An electron moves in a plane containing one disc-shaped dip, 2 nm in radius and 30 meV deep; the mass is 0.34 free-electron masses. A shooting code finds the lowest level of this model at energy $-E_b$. It picks a trial $E_b$, integrates the radial equation outward from $\psi(0)=1$, and inspects $\psi$ at a cutoff $r_{\max}$. If $\psi(r_{\max})>0$, it lowers the trial $E_b$; if $\psi(r_{\max})<0$, it raises it. The figure shows five such integrations; the thick black one belongs to the level in the unbounded plane.

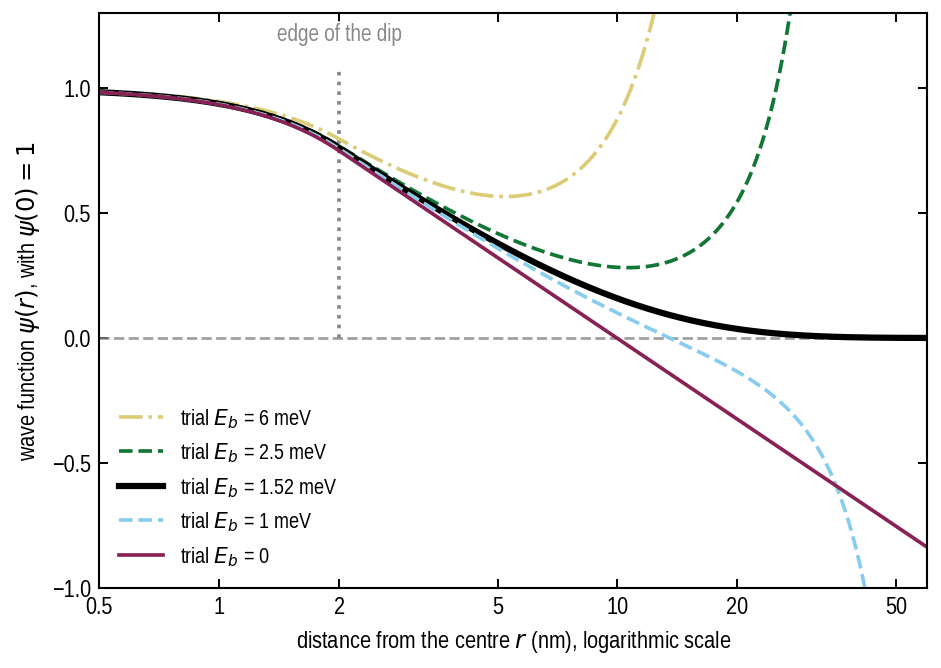

**Exercise**

(a) The search starts between 0 and 2.5 meV, and its first trial is 1 meV. Which interval survives if $r_{\max}=12$ nm? If $r_{\max}=20$ nm?

(b) For which $r_{\max}$ does the code converge to 1 meV? Below which $r_{\max}$ does it find no level with $E_b>0$?

(c) For a 10 meV dip of the same radius, the zero-energy solution has $\psi=0.913$ at the edge and $d\psi/d\ln r=-0.171$ there. Use the shape of the dark red curve to find the smallest cutoff at which this dip binds.

**Solution**

(a) Follow the light blue curve. At 12 nm it is still slightly above zero, so the code lowers the trial and keeps 0 to 1 meV. At 20 nm it is below zero, so the code keeps 1 to 2.5 meV. Only the second interval contains the unbounded-plane level, 1.52 meV. The integration is the same in both cases; the cutoff alone changes the decision.

(b) The search converges when $\psi(r_{\max})=0$, which is the condition for a hard wall at $r_{\max}$. Each zero crossing therefore gives an exact level of a walled problem. The light blue curve crosses near 13.5 nm: a wall there gives 1 meV, about a third too little binding. The dark red curve crosses near 10 nm, where the level reaches zero energy. With a closer wall, the confinement energy outweighs the attraction, and no trial with $E_b\ge 0$ has a zero at the cutoff.

(c) Beyond the dip the dark red curve is straight on the logarithmic axis. With neither potential nor energy, the radial equation makes $r\,d\psi/dr=d\psi/d\ln r$ constant. The line therefore reaches zero at

$$r_0=a\,\exp\!\left(\frac{\psi(a)}{|d\psi/d\ln r|}\right),$$

where $a=2$ nm is the dip radius. For the shallower dip,

$$r_0=2\ \text{nm}\times e^{0.913/0.171}\approx 420\ \text{nm}.$$

Making the dip three times shallower pushes the minimum cutoff out by a factor of about 40. A cutoff chosen as a fixed multiple of the dip radius can thus erase a level that exists in the unbounded plane. A safer setting is to increase $r_{\max}$ until the converged $E_b$ stops changing, starting beyond the node of the zero-energy solution.